# Two-step optimisation with a pure scaling factor

**Student:** I have to choose a recipe for an oxide film deposited from TEOS by chemical vapour deposition, and then a deposition time. The thickness should land on a target $T$. Why can I not search over recipe and time together?

**Lecturer:** You can, and the joint search splits into two separate ones if the time acts as a pure scaling factor. Let me state the premises.

1. The thickness is $y = s\,u$. Here $s>0$ is the deposition time, which you set before the run, and $u$ is the deposition rate averaged over the run, which varies randomly from run to run.
2. A recipe $d$ (temperature, pressure, gas flows) fixes the distribution of $u$. Its mean is $m(d)>0$ and its variance is $v(d)\ge 0$, both finite.
3. The distribution of $u$ does not depend on $s$.
4. The target satisfies $T>0$, and the loss is the mean squared deviation $L(d,s)=E\big[(y-T)^2\big]$.
5. Every $s>0$ is available for every recipe.

The claim has two parts. For a given recipe the smallest loss over $s$ is
$$L^*(d)=\frac{T^2}{1+\eta(d)},\qquad \eta(d)=\frac{m(d)^2}{v(d)},$$
when $v(d)>0$, and it is zero when $v(d)=0$. The joint minimum over recipe and time is then reached by first maximising the signal-to-noise ratio $\eta$ and afterwards tuning $s$.

## The loss as a function of time

**Student:** Start with one recipe, then. What does the loss look like?

**Lecturer:** Drop the label $d$ for now. Expand the square and use linearity of the expectation. Since $s$ and $T$ are constants, they come out of it:
$$L(s)=s^2E[u^2]-2sT\,E[u]+T^2 .$$
The definition of variance gives $E[u^2]=m^2+v$, so
$$L(s)=s^2(m^2+v)-2smT+T^2 .$$

**Student:** You never said that $u$ is normally distributed.

**Lecturer:** The expansion uses the first two moments and nothing else about the distribution. Two recipes with the same $m$ and $v$ therefore have the same loss at every $s$, whatever the shapes of their distributions.

**Student:** So I differentiate and set the result to zero?

**Lecturer:** Completing the square gives more, because it shows the whole curve. The coefficient $m^2+v$ is positive since $m>0$, so we may divide by it:
$$L(s)=(m^2+v)\left(s-\frac{mT}{m^2+v}\right)^2+T^2-\frac{m^2T^2}{m^2+v}.$$
To check this, expand the square. Its cross term is $-2smT$, and its constant term is $m^2T^2/(m^2+v)$, which the last fraction cancels.

The two terms outside the square combine to $T^2v/(m^2+v)$. The square is non-negative and vanishes at one value of $s$, so
$$s^*=\frac{mT}{m^2+v},\qquad L^*=\frac{T^2v}{m^2+v}.$$
Because $m$ and $T$ are positive, $s^*>0$, and premise 5 makes it available. For $v>0$, dividing numerator and denominator by $v$ gives $L^*=T^2/(1+m^2/v)$, the first part of the claim.

## Why the best mean lies below the target

**Student:** I object to $s^*$. The mean thickness is $s^*m$, and that is not $T$. Why would I miss the target on purpose?

**Lecturer:** Compute the mean first:
$$\mu^*=s^*m=\frac{T\,m^2}{m^2+v}.$$
For $v>0$ it is below $T$, as you say. Now start from the time that puts the mean on target, $s_0=T/m$, and look at the slope of the loss there:
$$L'(s_0)=2s_0(m^2+v)-2mT=\frac{2T(m^2+v)}{m}-2mT=\frac{2Tv}{m}.$$
For $v>0$ the slope is positive, so a slightly shorter deposition lowers the loss.

**Student:** What is the mechanism?

**Lecturer:** Split the loss into variance and squared bias:
$$L(s)=s^2v+(sm-T)^2 .$$
At $s_0$ the bias term has its minimum, so a small change of $s$ alters it in second order. The variance term $s^2v$ changes in first order. Shortening the run therefore gains more in variance than it costs in bias, until the two slopes balance at $s^*$.

**Student:** How far below the target does that put me?

**Lecturer:** Write $c=v/m^2$, the squared coefficient of variation of the rate. Then
$$s^*=\frac{T}{m(1+c)},\qquad \mu^*=\frac{T}{1+c},\qquad L^*=\frac{T^2c}{1+c}.$$
The offset is $T-\mu^*=Tc/(1+c)$, which equals $L^*/T$. The variance of the thickness at the optimum is $s^{*2}v=T^2c/(1+c)^2$, and the squared offset is $T^2c^2/(1+c)^2$. Their sum is $T^2c(1+c)/(1+c)^2=L^*$, as it must be.

**Student:** Suppose my specification demands a mean equal to $T$. Is your result then useless to me?

**Lecturer:** The time changes, but the choice of recipe does not. With $s_0=T/m$ the bias vanishes and the loss is
$$L(s_0)=\frac{T^2v}{m^2}=T^2c .$$
This increases with $c$, so the recipe with the smallest $c$ wins under your specification too. The price of the constraint is the factor $L(s_0)/L^*=1+c$, for $c>0$.

## Why the recipe can be chosen first

**Student:** So far you have optimised the time for one recipe. The best time depends on the recipe through $m$ and $v$. How can you choose the recipe before you know the time?

**Lecturer:** Restore the label $d$. The minimum loss depends on the recipe through $c(d)$ alone:
$$L^*(d)=T^2\,\frac{c(d)}{1+c(d)} .$$
The function $g(c)=c/(1+c)$ has derivative $g'(c)=1/(1+c)^2>0$, so it is strictly increasing for $c\ge0$. A smaller $c$ means a smaller $L^*$.

Assume that some recipe $d^*$ has the smallest $c$ among the candidates; a finite list of candidates guarantees this. Then for every recipe $d$ and every time $s$,
$$L(d,s)\;\ge\;L^*(d)\;\ge\;L^*(d^*)=L\big(d^*,s^*(d^*)\big).$$
The first inequality is the completed square. The second is the monotonicity of $g$. The equality says that the bound is attained by the pair found in two steps, so no joint search can do better.

**Student:** Could a different pair, with a worse $c$, reach the same loss?

**Lecturer:** No. If $c(d)>c(d^*)$, strict monotonicity makes the second inequality strict. If $c(d)=c(d^*)$ but $s\neq s^*(d)$, the first one is strict, because the square is positive. So the joint minimisers are exactly the recipes with minimal $c$, each run at its own $s^*$.

For $v>0$ we have $\eta=1/c$, and minimising $c$ is the same as maximising $\eta$. A recipe with $v=0$ has $c=0$ and zero loss, which fits if we set $\eta=\infty$ there. The decibel form $10\log_{10}\eta$ is an increasing function of $\eta$, so it picks the same recipes.

**Student:** I have to measure thickness at some time, though, and I don't yet know the final one. Doesn't the ratio I obtain depend on that trial time?

**Lecturer:** At a trial time $s$ the thickness has mean $sm$ and variance $s^2v$. Its signal-to-noise ratio is
$$\frac{(sm)^2}{s^2v}=\frac{m^2}{v}=\eta .$$
The time cancels. That is what "pure scaling factor" buys: the quantity ranked in step one is untouched by step two.

**Student:** Why not just pick the recipe with the smallest variance $v$? Less scatter sounds better.

**Lecturer:** Consider two recipes whose rates are $u$ and $ku$ with $k>0$. The second has variance $k^2v$. Its mean is $km$, so its $c$ is $k^2v/(k^2m^2)=v/m^2$, the same as before. Both reach the same minimum loss, since dividing the time by $k$ reproduces the same thickness. The variance $v$ distinguishes two recipes that perform equally, so it is the wrong criterion here.

## Testing the premises

**Student:** Now I attack the premises. Suppose growth begins after a fixed delay $t_0$.

**Lecturer:** For $s>t_0$ the thickness is then $y=(s-t_0)u$. Define $s'=s-t_0>0$, and every step above holds with $s'$ in place of $s$. The best setting is
$$s=t_0+\frac{T}{m(1+c)} .$$
The delay may even differ between recipes, since $L^*(d)$ does not contain it.

**Student:** Suppose the thickness gauge adds its own error.

**Lecturer:** Let the reading be $y=su+e$, where $e$ has mean zero and variance $w$, is uncorrelated with $u$, and has a variance that does not depend on $s$. Take the loss for the reading. The cross term $2E[(su-T)e]$ vanishes, because $E[ue]=E[u]E[e]=0$ and $E[e]=0$. The loss becomes
$$L(s)=s^2(m^2+v)-2smT+T^2+w .$$
The added constant leaves $s^*$ where it was. If $w$ is the same for all recipes, it also leaves their ranking as it was. If $w$ depends on the recipe, step one must minimise $T^2c(d)/(1+c(d))+w(d)$ instead.

**Student:** And suppose the rate fluctuates during the run, instead of taking one random value per run?

**Lecturer:** That can break premise 3. Take a model in which the thickness is a sum of uncorrelated increments, with mean $sm$ and variance $sq$, where $q>0$. The average rate $u=y/s$ then has variance $q/s$, which depends on the time. The loss is
$$L(s)=s^2m^2-2smT+T^2+sq .$$
Setting the derivative $2sm^2-2mT+q$ to zero gives $s=T/m-q/(2m^2)$. This is positive if $r=q/m$ is less than $2T$. The second derivative $2m^2$ is positive, so this is the minimum, and substitution gives
$$L_{\min}=Tr-\frac{r^2}{4},\qquad r=\frac{q}{m}.$$
Its derivative with respect to $r$ is $T-r/2$, which is positive for $r<2T$. The right criterion in this model is a small $q/m$.

**Student:** Would the signal-to-noise ratio still pick the right recipe?

**Lecturer:** Not in general. At a common trial time $s$ the ratio is $(sm)^2/(sq)=sm^2/q$. In dimensionless units, take a first recipe with $m=2$, $q=2$ and a second with $m=1$, $q=3/4$, and let $T=1$. The values of $m^2/q$ are $2$ and $4/3$, so the ratio favours the first. The values of $r$ are $1$ and $3/4$, both below $2T$, so the second has the smaller minimum loss. Premise 3 carries real weight.

**Student:** Last attack. Suppose the schedule fixes the time, or confines it to an interval.

**Lecturer:** Then premise 5 fails. The completed square reads
$$L(d,s)=L^*(d)+\big(m(d)^2+v(d)\big)\big(s-s^*(d)\big)^2 .$$
The second term is the penalty for a time other than $s^*(d)$, and it can reverse the ranking. The two-step rule survives if the interval contains $s^*(d^*)$, because the chain of inequalities needs that one time to be available.

## A numerical illustration

**Student:** Show me with numbers, including a case where the smaller variance misleads.

**Lecturer:** Take a target thickness of $T=$ 600 nm and a model with two TEOS oxide recipes, A and B. The means and standard deviations of their deposition rates are assumed values. All five premises are taken to hold.

| Quantity | Recipe A | Recipe B |
|---|---|---|
| Assumed mean rate $m$ (nm/s) | 3.0 | 2.0 |
| Assumed standard deviation $\sqrt v$ (nm/s) | 0.24 | 0.20 |
| Signal-to-noise ratio $\eta=m^2/v$ | 156 | 100 |
| Best time $s^*$ (s) | 198.7 | 297.0 |
| Mean thickness $\mu^*$ (nm) | 596.18 | 594.06 |
| Root-mean-square deviation $\sqrt{L^*}$ (nm) | 47.85 | 59.70 |

**Student:** Recipe B has the smaller standard deviation of the rate, and it loses.

**Lecturer:** It loses because it is slower. It needs a longer run to reach the target, and the longer run multiplies its scatter. Step one compares $\eta$ and selects A. Step two sets the time of A to
$$s^*=\frac{T}{m(1+1/\eta)},$$
which is 198.7 s.

**Student:** How is the remaining deviation of A made up?

**Lecturer:** The standard deviation of the thickness is $s^*\sqrt v$, or 47.69 nm. The mean lies 3.82 nm below the target. Adding the squares and taking the root gives the 47.85 nm in the table.

**Student:** And if I insist on a mean at the target?

**Lecturer:** Then you run A for $T/m$, which is 200.0 s, and the root-mean-square deviation is $T/\sqrt\eta$, or 48.00 nm. For B the same constraint gives 60.00 nm, so A still wins.

**Student:** What if the schedule locks the time at the best value for B?

**Lecturer:** At that time A deposits a mean of 891.1 nm, and its root-mean-square deviation from the target is 299.7 nm. Now B wins, because the scaling factor is no longer free. With the time free, the model's joint optimum is recipe A at 198.7 s, with a mean squared deviation of $T^2/(1+\eta)=$ 2289 nm².

The plot below shows the root-mean-square deviation $\sqrt{L(s)}$ of both recipes against the deposition time, for the target of 600 nm and the rates and standard deviations in the table. Recipe A has the lower minimum, but the curves cross between the two best times, and at the best time for B the curve of A lies far above that of B.

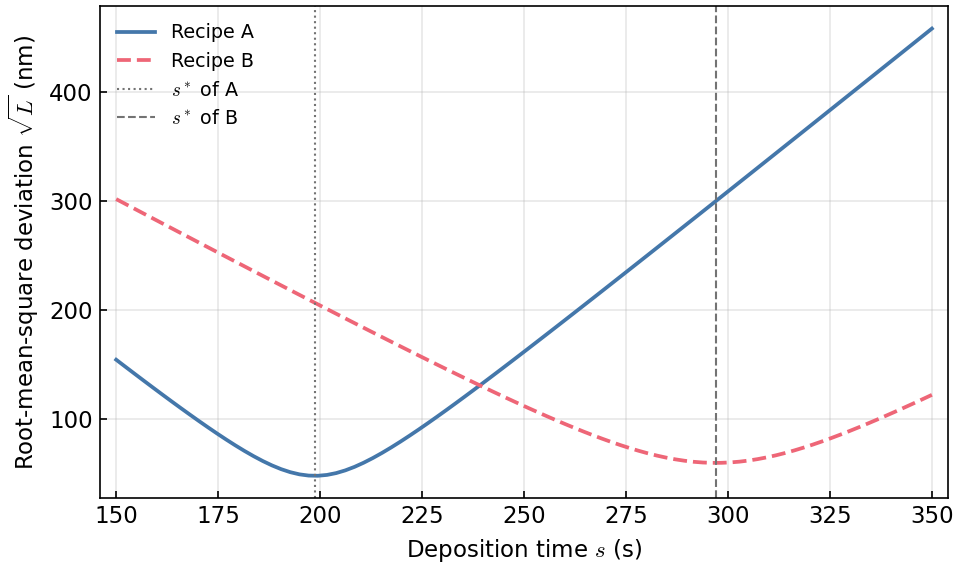

